\section*{Problem}

A sodium adatom rests on a jellium film of thickness $d$ whose electron density $n$ is of the aluminium type. A current density $j$ flows along the surface. The electrons damp the parallel motion of the adatom at the rate $\eta$. There are $n_a$ such adatoms per area. Find the wind force on one adatom, the resistivity that the adatoms add to the film, and the wind valence $Z_w$. Give two derivations and state the premises of each.

\section*{Conventions}

The elementary charge is $e>0$, so an electron carries $-e$. The $x$ axis lies in the surface, and $j$ and the field $E$ are components along it. The electron drift velocity is
\begin{equation}
v=-\frac{j}{ne}. \label{drift}
\end{equation}
An adatom of mass $M$ that moves at velocity $u$ through electrons without drift feels the friction force
\begin{equation}
F_{\mathrm{fr}}=-M\eta u. \label{friction}
\end{equation}
Thus $\eta$ is the decay rate of momentum, and the kinetic energy of a free adatom decays at $2\eta$.

The wind force $F_w$ is the part of the electronic force that is linear in the drift velocity. The force of the field on the adatom's own screened charge is the direct force; it is counted separately and enters neither $F_w$ nor the balances below. The wind valence is defined by
\begin{equation}
F_w=Z_w eE,\qquad E=\rho j, \label{valence}
\end{equation}
where $\rho=\rho_0+\delta\rho$ is the resistivity of the film with its adatoms and $\rho_0>0$ is that of the film without them. The number $nd$ of mobile electrons per area is the same in both cases.

\section*{Result to be proved}

\begin{equation}
F_w=-\frac{M\eta j}{ne},\qquad
\delta\rho=\frac{n_aM\eta}{n^2e^2d},\qquad
Z_w=-\frac{nd}{n_a}\,\frac{\delta\rho}{\rho}. \label{result}
\end{equation}
The minus sign in the force means that the adatom is pushed along the electron flow, against $j$.

\section*{First derivation: change of frame and momentum balance}

\textbf{Step 1. The force.} The positive background of the jellium is uniform along $x$. Sliding it along $x$ therefore leaves its potential unchanged. The interaction between electrons depends on their relative positions, and it too keeps its form in a frame that moves along $x$.

Take the frame that moves at $v$. By premise the electrons are in equilibrium there. The adatom, at rest in the laboratory, has velocity $-v$ in this frame. Equation (\ref{friction}) with $u=-v$ gives
\begin{equation}
F_w=-M\eta(-v)=M\eta v. \label{wind}
\end{equation}
A force has the same value in two frames that differ by a constant velocity, so (\ref{wind}) holds in the laboratory. Inserting (\ref{drift}) gives
\begin{equation}
F_w=-\frac{M\eta j}{ne}.
\end{equation}

\textbf{Step 2. The added resistivity.} By Newton's third law each adatom exerts the force $-M\eta v$ on the electrons. Per area of film the adatoms contribute $-n_aM\eta v$. All other momentum loss is a drag linear in $v$. Without adatoms this drag balances the field force $-endE$ at $E=\rho_0j=-\rho_0nev$, so per area it equals $-n^2e^2d\rho_0v$. The steady state with adatoms obeys
\begin{equation}
-endE-n^2e^2d\rho_0v-n_aM\eta v=0. \label{balance}
\end{equation}
Solve for $E$ and use $v=-j/(ne)$:
\begin{equation}
E=-\frac{v}{end}\left(n^2e^2d\rho_0+n_aM\eta\right)
=\left(\rho_0+\frac{n_aM\eta}{n^2e^2d}\right)j .
\end{equation}
The second term in the bracket is $\delta\rho$.

\textbf{Step 3. The wind valence.} From (\ref{valence}),
\begin{equation}
Z_w=\frac{F_w}{e\rho j}=-\frac{M\eta}{ne^2\rho}. \label{zeta}
\end{equation}
The expression for $\delta\rho$ gives $M\eta=n^2e^2d\,\delta\rho/n_a$. Substitution yields
\begin{equation}
Z_w=-\frac{nd}{n_a}\,\frac{\delta\rho}{\rho}.
\end{equation}
This completes the first derivation.

\section*{Second derivation: golden rule and Boltzmann equation}

This route stays in the laboratory frame. It calculates the wind force and the friction separately from the scattering of electrons, and then obtains the resistivity from a power balance.

\textbf{Step 1. States and drift.} The film has area $A$ and contains $N=ndA$ independent electrons of mass $m$. A state $a$, spin included, is a plane wave along the surface times a standing wave across the film. Its wave number along $x$ is $k_a$, and its energy $\varepsilon_a$ contains $\hbar^2k_a^2/2m$. Let $f_0(\varepsilon)$ be the Fermi function at temperature $T>0$ and $f_0'$ its derivative with respect to energy. To first order in $v$, the drifting occupation is
\begin{equation}
f_a=f_0(\varepsilon_a)+\hbar k_av\left[-f_0'(\varepsilon_a)\right]. \label{shift}
\end{equation}
Its mean velocity follows from $\partial f_0/\partial k_a=(\hbar^2k_a/m)f_0'$ and an integration by parts:
\begin{equation}
\frac1N\sum_a\frac{\hbar k_a}{m}f_a
=-\frac vN\sum_ak_a\frac{\partial f_0}{\partial k_a}
=\frac vN\sum_af_0=v .
\end{equation}
The parameter $v$ in (\ref{shift}) is therefore the drift velocity of (\ref{drift}).

\textbf{Step 2. Force on an adatom at rest.} Let $U$ be the potential of the adatom and $U_{ba}$ its matrix element. The golden rule gives the rate
\begin{equation}
W_{ab}=\frac{2\pi}{\hbar}|U_{ba}|^2\delta(\varepsilon_b-\varepsilon_a)=W_{ba}.
\end{equation}
A transition from $a$ to $b$ hands the adatom the momentum $\hbar(k_a-k_b)$. Hence
\begin{equation}
F_w=\sum_{ab}\hbar(k_a-k_b)W_{ab}f_a(1-f_b).
\end{equation}
The term with $f_af_b$ changes sign when $a$ and $b$ are exchanged, so its sum vanishes. Averaging the remaining term with its exchanged form gives
\begin{equation}
F_w=\frac12\sum_{ab}\hbar(k_a-k_b)W_{ab}(f_a-f_b).
\end{equation}
Since $\varepsilon_a=\varepsilon_b$, the equilibrium parts of $f_a$ and $f_b$ cancel. Equation (\ref{shift}) leaves
\begin{equation}
F_w=\Gamma v,\qquad
\Gamma=\frac12\sum_{ab}\hbar^2(k_a-k_b)^2W_{ab}\left[-f_0'(\varepsilon_a)\right]. \label{gamma}
\end{equation}

\textbf{Step 3. Friction on a moving adatom.} Now let the electrons have no drift, and let an external agent move the adatom at constant velocity $u$. Its potential is displaced by $ut$. Because the states are plane waves along $x$, each matrix element acquires a phase:
\begin{equation}
U_{ba}(t)=U_{ba}\,e^{-iqut},\qquad q=k_b-k_a .
\end{equation}
The transition now raises the electron energy by $\hbar qu$. The power given to the electrons is
\begin{equation}
P=\sum_{ab}\hbar qu\,\frac{2\pi}{\hbar}|U_{ba}|^2
\delta(\varepsilon_b-\varepsilon_a-\hbar qu)
f_0(\varepsilon_a)\left[1-f_0(\varepsilon_b)\right].
\end{equation}
Exchange of $a$ and $b$ reverses $q$ and leaves the delta function unchanged. Averaging the two forms replaces the occupation factor by $\frac12[f_0(\varepsilon_a)-f_0(\varepsilon_b)]$. For small $u$ this difference is
\begin{equation}
f_0(\varepsilon_a)-f_0(\varepsilon_a+\hbar qu)=\hbar qu\left[-f_0'(\varepsilon_a)\right]+O(u^2).
\end{equation}
There are already two factors of $u$, so the delta function may be taken at $u=0$. The leading term is
\begin{equation}
P=\Gamma u^2 ,
\end{equation}
with the same $\Gamma$ as in (\ref{gamma}). The agent works against the force (\ref{friction}) and supplies $M\eta u^2$. Therefore
\begin{equation}
\Gamma=M\eta,\qquad F_w=M\eta v=-\frac{M\eta j}{ne}. \label{match}
\end{equation}

\textbf{Step 4. Resistivity from the power balance.} The film holds $N_a=n_aA$ adatoms that scatter independently. In the steady state the Boltzmann equation, linear in $E$ and $v$, reads
\begin{equation}
0=\frac{eE}{\hbar}\frac{\partial f_0}{\partial k_a}
+N_a\sum_bW_{ab}(f_b-f_a)+C_a ,
\end{equation}
where $C_a$ stands for all other collisions. Multiply by $\hbar k_av$ and sum over $a$. The field term becomes
\begin{equation}
eEv\sum_ak_a\frac{\partial f_0}{\partial k_a}=-eEvN=jEdA,
\end{equation}
which is the electrical power. The adatom term, averaged with its exchanged form, becomes
\begin{equation}
-\frac{N_av}{2}\sum_{ab}\hbar(k_a-k_b)W_{ab}(f_a-f_b)=-N_a\Gamma v^2 .
\end{equation}
The other collisions give a term quadratic in $v$. With no adatoms it must balance $\rho_0j^2dA$, so it equals $-\rho_0j^2dA$. Division by $dA$ gives
\begin{equation}
jE=\rho_0j^2+\frac{n_a\Gamma v^2}{d}
=\left(\rho_0+\frac{n_aM\eta}{n^2e^2d}\right)j^2 .
\end{equation}
The second term in the bracket is the stated $\delta\rho$. The ratio of force to resistivity then follows from (\ref{match}):
\begin{equation}
Z_w=\frac{F_w}{e\rho j}
=-\frac{1}{ne^2\rho}\,\frac{n^2e^2d\,\delta\rho}{n_a}
=-\frac{nd}{n_a}\,\frac{\delta\rho}{\rho}.
\end{equation}

\textbf{Step 5. Check of the factors in $\Gamma$.} Consider electrons on a line with the scatterer $U=g\,\delta(x)$. For a line of length $L$, $|U_{ba}|^2=g^2/L^2$. With both spins, (\ref{gamma}) becomes
\begin{equation}
\Gamma=\frac{g^2}{2\pi\hbar}\int dk\int dk'\,\hbar^2(k-k')^2
\delta(\varepsilon'-\varepsilon)\left[-f_0'(\varepsilon)\right].
\end{equation}
The contribution comes from $k'=-k$, where the delta function supplies $m/(\hbar^2|k|)$. Thus
\begin{equation}
\Gamma=\frac{2mg^2}{\pi\hbar}\int dk\,|k|\left[-f_0'(\varepsilon)\right]
=\frac{4m^2g^2}{\pi\hbar^3}f_0(0),
\end{equation}
where $f_0(0)$ is the occupation at the band bottom. It tends to 1 as $T\to0$ for a positive Fermi energy.

The same limit follows from a count of reflected electrons. Matching the wave function at the scatterer gives the reflection probability
\begin{equation}
R=\frac{b^2}{1+b^2},\qquad b=\frac{mg}{\hbar^2k},
\end{equation}
so $R=b^2$ to second order in $g$. A drift $v$ shifts the occupied interval by $mv/\hbar$. Right-moving electrons in a range of width $2mv/\hbar$ around the Fermi wave number $k_F$ then have an empty state at the opposite wave number. Each reflection transfers $2\hbar k_F$. With two spins the force is
\begin{equation}
F_w=2\,\frac{1}{2\pi}\,\frac{2mv}{\hbar}\,\frac{\hbar k_F}{m}\,
\left(\frac{mg}{\hbar^2k_F}\right)^2 2\hbar k_F
=\frac{4m^2g^2}{\pi\hbar^3}\,v ,
\end{equation}
in agreement with $F_w=\Gamma v$.

\section*{Consequences and numerical answer}

Equation (\ref{zeta}) shows that $n_a$ and $d$ affect $Z_w$ through $\rho$ alone when $n$ and $\eta$ are fixed. Since $\rho_0>0$, the ratio $\delta\rho/\rho$ is below 1, and so
\begin{equation}
|Z_w|<\frac{nd}{n_a}.
\end{equation}
The wind valence cannot exceed the number of mobile electrons per adatom in this model.

For the model film, take an assumed electron density $n=180\ \mathrm{nm^{-3}}$ as the aluminium-type value, an assumed friction rate $\eta=0.1\ \mathrm{ps^{-1}}$ and an assumed bare resistivity $\rho_0=50\ \Omega\,\mathrm{nm}$. The given data are $M=22.99$ amu, $d=10$ nm, $n_a=1\ \mathrm{nm^{-2}}$ and $j=10\ \mathrm{mA/\mu m^2}$. The results are:

\begin{itemize}
\item drift velocity: $v=-0.347$ m/s;
\item wind force: $F_w=-8.26\ \mathrm{meV/\mu m}$;
\item added resistivity: $\delta\rho=0.459\ \Omega\,\mathrm{nm}$, which is 0.910 per cent of $\rho$;
\item wind valence: $Z_w=-16.4$.
\end{itemize}

These values belong to the model with its assumed parameters.

The magnitude of the wind valence, $|Z_w|$, is plotted against the bare resistivity $\rho_0$ for $n_a=0.1$, $1$ and $5\ \mathrm{nm^{-2}}$, with $n=180\ \mathrm{nm^{-3}}$, $d=10$ nm, $\eta=0.1\ \mathrm{ps^{-1}}$ and $M=22.99$ amu held fixed. At large $\rho_0$ the curves merge and fall as $1/\rho_0$, because the adatoms then add little to $\rho$. At small $\rho_0$ they separate, and the curve for $n_a=1\ \mathrm{nm^{-2}}$ levels off just below its bound $nd/n_a=1800$, marked by the horizontal line.

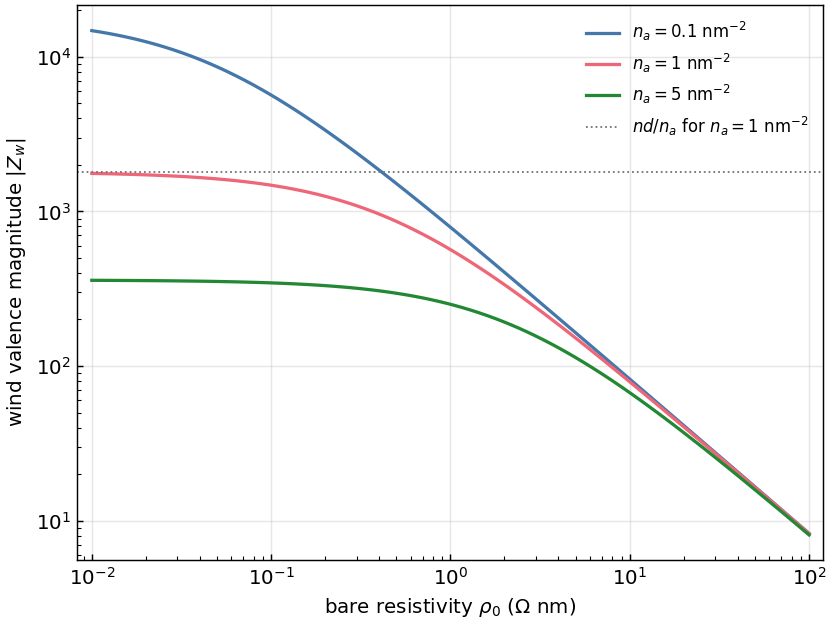

\section*{What each route assumes}

\textbf{Both routes.} The drift is uniform through the thickness. The adatoms act independently, and the response is linear in velocity and field. The other collisions keep the electrons in a rigidly shifted equilibrium distribution, and their drag coefficient does not change when adatoms are added. The direct force is kept apart from the wind force.

\textbf{First derivation.} The background is uniform along the surface, and the friction law (\ref{friction}) holds in the frame of the drifting electrons. Other scatterers enter through their mean drag and do not alter $\eta$. Interactions between electrons are allowed, and the adatom potential need not be weak.

\textbf{Second derivation.} The electrons are independent, with plane waves and a parabolic energy along the surface. The adatom is a static potential when at rest and a rigidly moving one when driven. Scattering is taken to second order in that potential. The friction law is not transferred to a moving frame: the equality of the wind and friction coefficients follows from the two separate sums over transitions.